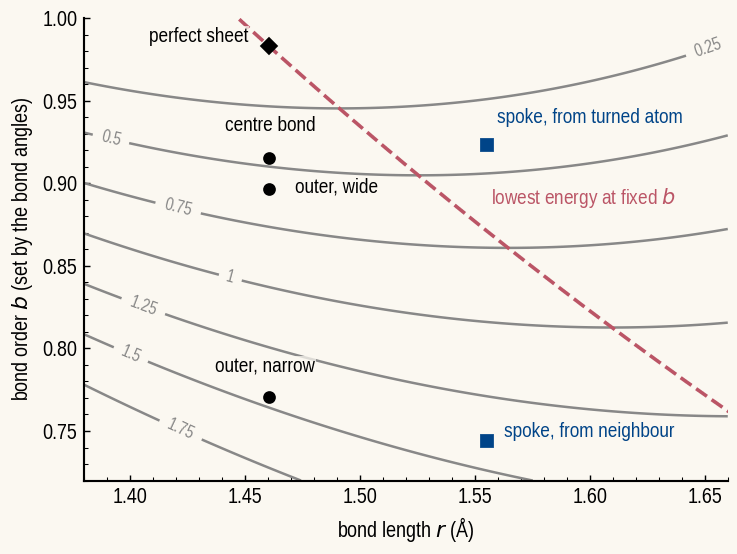

The map shows the energy cost of a carbon–carbon bond in graphene, calculated with the Tersoff potential. Bond length $r$ runs across, from 1.38 to 1.66 Å. Bond order $b$, the factor by which the bond angles scale the attraction, runs upwards from 0.72 to 1.00. Each bond is counted once from each end, so every point is a half-bond. Grey contours, 0.25 eV apart, give its cost relative to the perfect sheet; cost rises downwards. The contours are shallow bowls, and a dashed red line falls to the right through their lowest points, marking the best length for each $b$.

A black diamond, the perfect sheet, sits on this line near the top, at 1.46 Å. The other points belong to a sheet in which one bond has been turned by 90° with all other atoms frozen, counting only three bonds per atom. Three black circles lie straight below the diamond: the turned centre bond, then two outer half-bonds, the lowest near $b=0.77$. Two blue squares share a length of about 1.555 Å. They are the two ends of one "spoke", the bond joining a turned atom to its neighbour. The upper square, near 0.92, lies right of the dashed line; the lower, near 0.74, lies far to its left.

So one bond is too long for the angles at one end and too short for those at the other. Both ends share the same $r$, so the whole bond's energy is

$$V(r)=Ae^{-\lambda r}-\bar b\,Be^{-\mu r},$$

where $\bar b$ is the mean of the two bond orders and $A$, $B$, $\lambda$, $\mu$ are constants of the potential. Halfway between the squares, $\bar b\approx0.83$. At that height the dashed line still lies to the right, by a few hundredths of an ångström.

The spoke is almost 0.1 Å longer than a normal bond, yet it is compressed: with the bond orders held fixed, it pushes its atoms apart. A length reveals strain only once the angles have set the reference.